# Drift-region doping for minimum on-resistance: a false optimum and its repair

## The model

The n-type drift layer of a Schottky rectifier extends from the blocking junction at $x=0$ to a heavily doped substrate at $x=W$. We seek the thickness $W$ and donor density $N(x)>0$ that give the least resistance at a prescribed blocking voltage, under four premises.

- The layer is one-dimensional and its donors are fully ionised. The permittivity $\varepsilon$ and the electron mobility $\mu$ are constants.
- The blocking state obeys the depletion approximation, and $V$ is the total potential drop across the layer, built-in potential included. The substrate is an ideal conductor: it takes up no voltage and terminates any field that reaches it.
- The field magnitude $E(x)$ may not exceed a fixed value $E_c$, independent of the doping profile.
- In the on-state the whole layer is neutral, with electron density $N(x)$. The specific on-resistance $R$ is the resistance of this layer times its area; barrier, contacts and substrate are not counted.

A part of the layer left undepleted in the blocking state adds resistance and supports no voltage. We therefore take the layer to be depleted throughout, with $E(W)\ge 0$. With $q$ the elementary charge,

$$\frac{dE}{dx}=-\frac{qN}{\varepsilon},\qquad V=\int_0^W E\,dx,\qquad R=\int_0^W\frac{dx}{q\mu N}. \tag{1}$$

Since $N>0$, the field peaks at the junction. Convenient scales are

$$W_0=\frac{V}{E_c},\qquad N_0=\frac{\varepsilon E_c^2}{qV},\qquad R_0=\frac{W_0}{q\mu N_0}=\frac{V^2}{\varepsilon\mu E_c^3}.$$

## A wrong attempt

**The following argument is wrong, and so is its conclusion.**

*Step 1.* Take a uniform density $N$ and let the field fall linearly to zero at $W$. Then $E(0)=qNW/\varepsilon$ and $V=E(0)W/2$, so that

$$R=\frac{W}{q\mu N}=\frac{4V^2}{\varepsilon\mu E(0)^3}.$$

*Step 2.* This decreases as $E(0)$ rises, so set $E(0)=E_c$:

$$W=2W_0,\qquad N=\frac{N_0}{2},\qquad R=4R_0. \tag{2}$$

*Step 3.* More doping would violate the field limit, and less doping would raise the resistance. Hence no drift layer can do better, and the global optimum is

$$R_{\min}=\frac{4V^2}{\varepsilon\mu E_c^3}\qquad\text{(wrong)}.$$

## The symptom

No admissible change of a design can lower a true minimum. Test this by keeping the doping uniform and $E(0)=E_c$, but letting the field reach the substrate with $E(W)=sE_c$, where $0\le s<1$. For $s>0$ this is a punch-through design. The field is a trapezoid, $V=(1+s)E_cW/2$, and Eq. (1) gives

$$W=\frac{2W_0}{1+s},\qquad N=\frac{1-s^2}{2}N_0,\qquad R=\frac{4R_0}{(1+s)^2(1-s)}. \tag{3}$$

At $s=0$, which is design (2), the slope is $dR/ds=-4R_0$. The supposed optimum is not even stationary. The denominator of $R$ has the derivative $(1+s)(1-3s)$, so the best uniform layer has $s=1/3$, with

$$W=\tfrac32W_0,\qquad N=\tfrac49N_0,\qquad R=\tfrac{27}{8}R_0.$$

Forbidding punch-through does not rescue the claim. Place a layer of thickness $6W_0/5$ and density $5N_0/12$ at the junction, followed by one of thickness $2W_0/5$ and density $5N_0/4$. Each lowers the field by $E_c/2$, so the field runs from $E_c$ to zero. The voltage drops are $\tfrac{9}{10}V$ and $\tfrac{1}{10}V$, and

$$R=\left(\tfrac{72}{25}+\tfrac{8}{25}\right)R_0=\tfrac{16}{5}R_0.$$

Both designs meet every constraint and lie below $4R_0$. A verification test that used $4R_0$ as a lower bound would reject a simulator for computing them correctly.

## The faulty line

Steps 1 and 2 correctly find the best triangular field. **The fault is Step 3**, which promotes the minimum within that family to a minimum over all profiles. It considers raising or lowering the doping everywhere at once, with the shape of the field held fixed.

Integrating Poisson's equation directly, and the voltage integral by parts, shows the freedom that was overlooked:

$$E(0)=E(W)+\frac{q}{\varepsilon}\int_0^W N\,dx,\qquad V=WE(W)+\frac{q}{\varepsilon}\int_0^W xN\,dx.$$

The field limit restricts the total donor dose and leaves the local density free. A donor contributes equally to the peak field wherever it sits, but contributes to the voltage in proportion to its distance from the junction. Shifting the dose towards the substrate therefore lets a thinner layer support the same voltage.

## The mended derivation

Write $g=-dE/dx=qN/\varepsilon>0$, so that $\varepsilon\mu R=\int_0^W dx/g$. Split the integrand of the voltage as $E=(E\sqrt g)(1/\sqrt g)$ and apply the Cauchy–Schwarz inequality:

$$V^2\le\int_0^W E^2g\,dx\int_0^W\frac{dx}{g}=\frac{E(0)^3-E(W)^3}{3}\,\varepsilon\mu R.$$

The first integral depends on the end values of the field alone, because $E^2g=-\tfrac13\,d(E^3)/dx$. With $E(0)\le E_c$ and $E(W)\ge0$, every admissible profile of any thickness satisfies

$$\boxed{R\ge R_{\min}=\frac{3V^2}{\varepsilon\mu E_c^3}}. \tag{4}$$

Equality requires $E(0)=E_c$, $E(W)=0$, and proportionality of the two factors $E\sqrt g$ and $1/\sqrt g$. The last condition makes $Eg$ constant, so $E^2$ is linear in $x$:

$$E(x)=E_c\sqrt{1-x/W}.$$

The voltage integral gives $V=\tfrac23E_cW$, which fixes the thickness, and Poisson's equation gives the doping:

$$\boxed{W=\frac{3V}{2E_c},\qquad N(x)=\frac{\varepsilon E_c^2}{3qV}\,\frac{1}{\sqrt{1-x/W}}}. \tag{5}$$

Substitution in Eq. (1) confirms that the bound is reached:

$$R=\frac{3W}{q\mu N_0}\int_0^1\sqrt{1-y}\,dy=3R_0,\qquad y=\frac{x}{W}.$$

The optimal layer is three quarters as thick as design (2). Its doping starts at $N_0/3$, below the uniform value $N_0/2$, and passes that value at $x=5W/9$. The density diverges at the substrate, but the dose is finite and equals $\varepsilon E_c/q$, the same as in design (2).

Shifting the dose towards the substrate changes the shape of the field, as the plot of $E(x)$ shows for design (2), the two counterexamples and the optimal profile, all with the same peak field $E_c$ and the same area $V$ under the curve. The slope is proportional to the local doping: the optimal field falls more slowly than the triangle near the junction, then drops steeply to zero at $3W_0/2$ instead of $2W_0$. The two-layer design approximates this shape with two straight segments, while the best uniform layer carries a field $E_c/3$ up to the substrate, which terminates it.

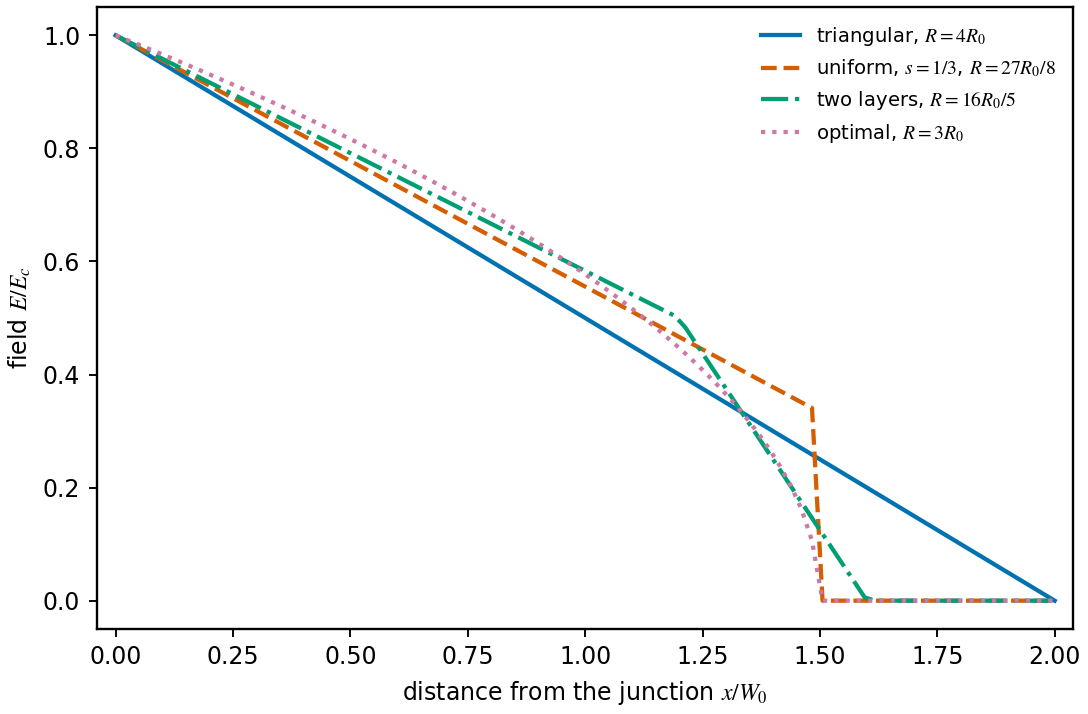

## Bounded profiles and a test for an optimiser

The divergence is not needed to approach the bound. Divide the drift region into $M$ uniform layers, each lowering the field by $\Delta=E_c/M$. Number them $k=1,\dots,M$ from the substrate. Layer $k$ has thickness $w_k$, density $\varepsilon\Delta/(qw_k)$ and mean field $\bar E_k=(k-\tfrac12)\Delta$. Then

$$V=\sum_k\bar E_kw_k,\qquad R=\frac{1}{\varepsilon\mu\Delta}\sum_kw_k^2.$$

By the Cauchy–Schwarz inequality for sums, $R$ is least at fixed $V$ when $w_k\propto\bar E_k$. Using $\sum_k\bar E_k^2=\Delta^2M(4M^2-1)/12$, we obtain

$$R_M=\frac{12M^2}{4M^2-1}R_0,\qquad \frac{R_M}{R_{\min}}-1=\frac{1}{4M^2-1}. \tag{6}$$

The false optimum is the case $M=1$, and the two-layer counterexample is $M=2$. The excess over $R_{\min}$ falls to 1.59 % for four layers and 0.392 % for eight. An optimiser restricted to $M$ uniform layers with equal field steps $\Delta=E_c/M$, so that $E(W)=0$, can be checked against Eq. (6) at each $M$, and must converge to $3R_0$ at second order in $1/M$.

## Size of the error for a GaAs Schottky rectifier

Take $V=200$ V and the static dielectric constant of GaAs at 300 K, $\varepsilon/\varepsilon_0=12.87$ (compiled value, Rakita 2019). Assume a field limit $E_c$ of 4 × 10⁵ V/cm and a mobility $\mu$ of 6000 cm²/(V s). These two are model parameters, so the dimensional results below belong to the model rectifier.

| Design | $W$ (µm) | $N(0)$ (cm⁻³) | $R/R_0$ | $R$ (mΩ cm²) |
|---|---|---|---|---|
| Uniform, triangular field | 10 | 2.84 × 10¹⁵ | 4 | 0.366 |
| Uniform, $s=1/3$ | 7.50 | 2.53 × 10¹⁵ | 27/8 | 0.309 |
| Two layers | 8 | 2.37 × 10¹⁵ | 16/5 | 0.293 |
| Optimal profile, Eq. (5) | 7.50 | 1.90 × 10¹⁵ | 3 | 0.274 |

The wrong answer exceeds the true minimum by 0.0914 mΩ cm², or one third of $R_{\min}$. This fraction is independent of $V$, $\varepsilon$, $\mu$ and $E_c$. At a forward current density of 100 A/cm², the drift layer drops 36.6 mV in the triangular design and 27.4 mV in the optimal one.

The slip also corrupts a calibration. Suppose the resistance of the optimally graded layer is fitted with the expression $R=4R_0$ of Eq. (2). If the mobility is the fitted parameter, it comes out too large by the factor $4/3$, at 8000 cm²/(V s). If the field limit is fitted instead, it comes out too large by the factor $(4/3)^{1/3}$, at 4.40 × 10⁵ V/cm, an error of 10.1 %. Either fit reproduces the resistance while assigning to a material parameter a gain that is due to the doping profile.